Dear colleague,

For your mixed-phase nickel silicide contact on n-type silicon, take the barrier heights to be spread as a Gaussian with mean $m$ and standard deviation $s$. The low-temperature Fowler yield at photon energy $h\nu$ is then
\begin{equation}
Y=C\left[(D^2+s^2)\,\Phi\!\left(\frac{D}{s}\right)+sD\,g\!\left(\frac{D}{s}\right)\right],\qquad D=h\nu-m,
\label{eq:result}
\end{equation}
with the normal density and distribution
\begin{equation}
g(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}g(x)\,dx .
\end{equation}
The yield counts emitted electrons per absorbed photon, and $C$ is a constant with the dimension of an inverse energy squared. I set up the average over barriers first, then evaluate it in two ways.

\section*{The yield to be averaged}

Let $b$ be the height of the barrier top above the silicide Fermi level, at the bias of the measurement. Treat the silicide electrons as a free gas with effective mass $\mu$ and Fermi energy $\varepsilon_F$, counted from the band bottom. Let $W=p_x^2/2\mu$ be the energy of motion normal to the interface. At zero temperature the occupied states of given $W$ fill a disc of area $2\pi\mu(\varepsilon_F-W)$ in the plane of transverse momenta. Since $v_x\,dp_x=dW$, the flux towards the interface is
\begin{equation}
\frac{2}{h^3}\,2\pi\mu(\varepsilon_F-W)\,v_x\,dp_x=\frac{4\pi\mu}{h^3}(\varepsilon_F-W)\,dW .
\label{eq:supply}
\end{equation}

Fowler's premises are that the same fraction of this flux has absorbed a photon at every $W$, that the photon energy goes wholly into the normal motion, and that an electron crosses if $W+h\nu>\varepsilon_F+b$. With the excess $u=h\nu-b$ and $0<u\le\varepsilon_F$, the crossing flux is proportional to
\begin{equation}
\int_{\varepsilon_F-u}^{\varepsilon_F}(\varepsilon_F-W)\,dW=\frac{u^2}{2}.
\end{equation}
For $u\le 0$ nothing crosses. A patch of barrier $b$ therefore has the yield $C\,(h\nu-b)_+^2$, where $(u)_+$ means $u$ for positive $u$ and zero otherwise. I use this law for all positive $u$, so that the Gaussian can be integrated over its whole range.

Let the fraction of the contact area with barriers between $b$ and $b+db$ be $g((b-m)/s)\,db/s$. If the patches absorb light evenly and their currents add, then
\begin{equation}
Y=C\int_{-\infty}^{h\nu}(h\nu-b)^2\,g\!\left(\frac{b-m}{s}\right)\frac{db}{s}.
\label{eq:average}
\end{equation}
The substitutions $b=m+sx$ and $z=D/s$ give
\begin{equation}
Y=Cs^2F(z),\qquad F(z)=\int_{-\infty}^{z}(z-x)^2g(x)\,dx .
\label{eq:F}
\end{equation}

\section*{First derivation: truncated moments}

Expand the square in \eqref{eq:F}. Three integrals are needed, and the first is $\Phi(z)$ by definition. The Gaussian satisfies $g'(x)=-x\,g(x)$, so the second is
\begin{equation}
\int_{-\infty}^{z}x\,g(x)\,dx=-g(z).
\end{equation}
Integration by parts gives the third:
\begin{equation}
\int_{-\infty}^{z}x^2g(x)\,dx=\bigl[-x\,g(x)\bigr]_{-\infty}^{z}+\int_{-\infty}^{z}g(x)\,dx=\Phi(z)-z\,g(z).
\end{equation}
Collecting them with the coefficients $z^2$, $-2z$ and $1$,
\begin{equation}
F(z)=z^2\Phi(z)+2z\,g(z)+\Phi(z)-z\,g(z)=(1+z^2)\Phi(z)+z\,g(z).
\label{eq:Fresult}
\end{equation}
Multiplication by $Cs^2$ gives \eqref{eq:result}.

\section*{Second derivation: the width as a diffusion time}

Now let the variance $\tau=s^2$ vary. The density of barriers,
\begin{equation}
p(b;m,\tau)=\frac{1}{\sqrt{2\pi\tau}}\,e^{-(b-m)^2/2\tau},
\end{equation}
obeys the diffusion equation $\partial p/\partial\tau=\tfrac12\,\partial^2p/\partial m^2$. Multiply by $C(h\nu-b)_+^2$ and integrate over $b$. The Gaussian decay allows the derivatives to be taken outside the integral. At fixed $h\nu$ a second derivative in $m$ equals one in $D$, hence
\begin{equation}
\frac{\partial Y}{\partial\tau}=\frac12\,\frac{\partial^2Y}{\partial D^2}.
\label{eq:diffusion}
\end{equation}

By \eqref{eq:F} the yield has the form $Y=C\tau F(z)$ with $z=D/\sqrt{\tau}$. Its derivatives are
\begin{equation}
\frac{\partial Y}{\partial\tau}=C\left(F-\frac{z}{2}F'\right),\qquad \frac{\partial^2Y}{\partial D^2}=C\,F'' .
\end{equation}
The diffusion equation becomes an ordinary one, which I differentiate twice:
\begin{align}
F''+zF'-2F&=0, \label{eq:ode}\\
F'''+zF''-F'&=0, \label{eq:ode1}\\
F''''+zF'''&=0. \label{eq:ode2}
\end{align}
The last line gives $F'''=c\,g(z)$, and therefore $F''=c\,\Phi(z)+c_0$. Equation \eqref{eq:ode1} then supplies $F'$, and \eqref{eq:ode} supplies $F$:
\begin{align}
F'&=c\,g(z)+z\,[c\,\Phi(z)+c_0],\\
F&=\tfrac12\Bigl\{(1+z^2)\,[c\,\Phi(z)+c_0]+c\,z\,g(z)\Bigr\}.
\end{align}

The two constants follow from the limit of a sharp barrier. Write
\begin{equation}
\frac{F(z)}{z^2}=\int_{-\infty}^{z}\left(1-\frac{x}{z}\right)^2g(x)\,dx .
\end{equation}
For $|z|\ge1$ the integrand is bounded by the integrable function $(1+|x|)^2g(x)$. By dominated convergence the ratio tends to 1 for $z\to+\infty$ and to 0 for $z\to-\infty$. The general solution has the limits $(c+c_0)/2$ and $c_0/2$, so $c_0=0$ and $c=2$. This is \eqref{eq:Fresult} again.

\section*{What each route assumes}

Both routes share the physical premises:
\begin{itemize}
\item a free-electron supply at zero temperature, and Fowler's crossing condition;
\item the quadratic law for every positive excess energy;
\item a constant $C$, the same for all patches and photon energies;
\item independent patches, evenly lit, with a Gaussian distribution of area over barrier height;
\item a photocurrent that consists of electrons emitted over the barrier from the silicide.
\end{itemize}

The first route works at one fixed width. It uses the Gaussian through $g'=-xg$ and its decay at $-\infty$. For another area density with a finite second moment, the expansion of the square still holds, with the truncated moments of that density in place of the Gaussian ones.

The second route needs the Gaussian form in a neighbourhood of the given width, because it differentiates with respect to $\tau$. It also needs the patch yield to be a pure second power, so that $Y/s^2$ depends on $D/s$ alone, and it needs the sharp-barrier limits. It does not evaluate the first or second truncated moment.

\section*{Reading the curve}

Since $\Phi(z)+\Phi(-z)=1$, the result obeys
\begin{equation}
Y(D)+Y(-D)=C(D^2+s^2).
\label{eq:symmetry}
\end{equation}
Far above threshold $Y(-D)$ vanishes, and $Y$ tends to $C(D^2+s^2)$. At $D=0$, where a sharp barrier gives no yield, the distribution gives $Cs^2/2$.

The usual Fowler plot shows $\sqrt{Y}$ against $h\nu$. Its tangent at a given $D$ meets the axis at $D-2Y/Y'$, counted from $m$. With $Y'=2C[D\,\Phi(D/s)+s\,g(D/s)]$ the apparent barrier is
\begin{equation}
b_{\rm app}=m-\frac{s^2\,\Phi(D/s)}{D\,\Phi(D/s)+s\,g(D/s)} .
\label{eq:app}
\end{equation}
The denominator is $s\int_{-\infty}^{D/s}\Phi(t)\,dt$ and hence positive, so the tangent puts the barrier below the mean at every photon energy. Far above threshold the shift tends to $s^2/D$. The second derivative avoids this shift: $Y''=2C\,\Phi(D/s)$ reaches half its plateau at $h\nu=m$.

The spread of barriers turns the sharp threshold into a smooth foot, and the tangent at $D=s$ crosses zero 0.78 standard deviations below the mean barrier. The curves are Fowler plots at zero temperature, with energies in units of $s$ and the yield of a sharp barrier at $m$ for comparison. The tangent is continued below zero only to show the crossing.

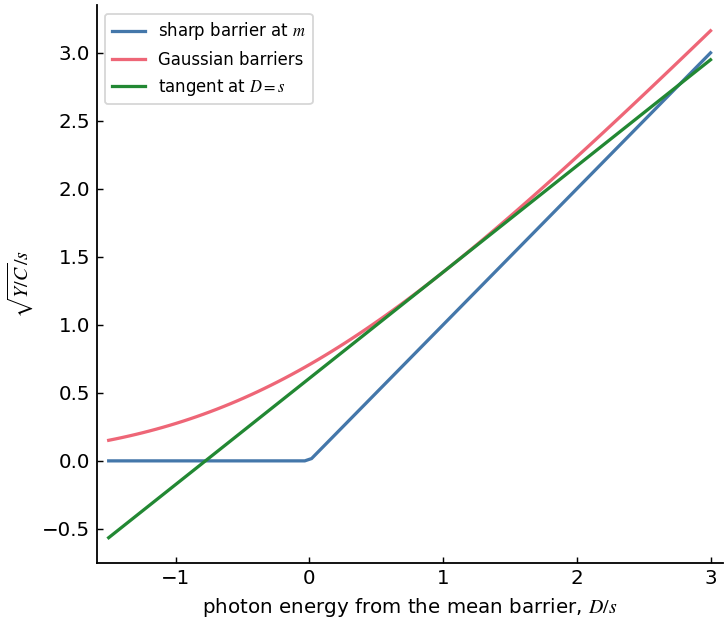

\section*{The correction at your temperature}

At temperature $T$ the factor $\varepsilon_F-W$ in \eqref{eq:supply} becomes $kT\ln(1+e^{(\varepsilon_F-W)/kT})$, by integration of the Fermi function over the transverse energy. In place of $(u)_+^2$ a patch then has
\begin{equation}
q_T(u)=2\int_{-\infty}^{u}kT\ln\!\left(1+e^{y/kT}\right)dy,\qquad q_T''(u)=\frac{2}{1+e^{-u/kT}} .
\end{equation}
The average of $(u-\epsilon)_+^2$ over the density
\begin{equation}
\ell_T(\epsilon)=\frac{1}{4kT\cosh^2(\epsilon/2kT)}
\end{equation}
has the same second derivative. Both functions vanish with their slopes at $u\to-\infty$, so they are equal. The yield at temperature $T$ is therefore
\begin{equation}
Y_T(D)=\int_{-\infty}^{\infty}Y(D-\epsilon)\,\ell_T(\epsilon)\,d\epsilon .
\label{eq:thermal}
\end{equation}
The density $\ell_T$ is even and has the variance $\pi^2(kT)^2/3$. Averaging \eqref{eq:symmetry} over it gives
\begin{equation}
Y_T(D)+Y_T(-D)=C\left[D^2+s^2+\frac{\pi^2(kT)^2}{3}\right].
\end{equation}
Far above threshold and at $D=0$, temperature thus acts as an addition to $s^2$. At $D=0$ the low-temperature form requires $\pi^2(kT)^2/3\ll s^2$.

For $T=80$~K and $s=30$~meV the thermal term is 17.4 percent of $s^2$. If $C$ and $m$ are known and the yield at $D=0$ is read with the zero-temperature formula, the width comes out as 32.5~meV. I would therefore fit your data with \eqref{eq:thermal}. The table is for a model contact with an assumed mean barrier of 0.65~eV. Yields are in units of $Cs^2$, and $b_{\rm app}$ is the zero-temperature value from \eqref{eq:app}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$D/s$ & $h\nu$ (eV) & sharp barrier & Gaussian, $T=0$ & Gaussian, 80 K & $b_{\rm app}$ (eV)\\
\hline
$-2$ & 0.590 & 0 & 0.0058 & 0.0109 & 0.570\\
$-1$ & 0.620 & 0 & 0.0753 & 0.1052 & 0.593\\
0 & 0.650 & 0 & 0.5000 & 0.5869 & 0.612\\
1 & 0.680 & 1 & 1.9247 & 2.0685 & 0.627\\
2 & 0.710 & 4 & 4.9942 & 5.1628 & 0.635\\
5 & 0.800 & 25 & 26.0000 & 26.1737 & 0.644\\
\hline
\end{tabular}
\end{center}

The half-height rule for the second derivative survives at finite temperature, because averaging $\Phi(D/s)$ over the even density $\ell_T$ leaves the value $1/2$ at $D=0$. Within the model you can thus read $m$ from the midpoint of $Y_T''$, and then fit $C$ and $s$ with $T$ held at its measured value.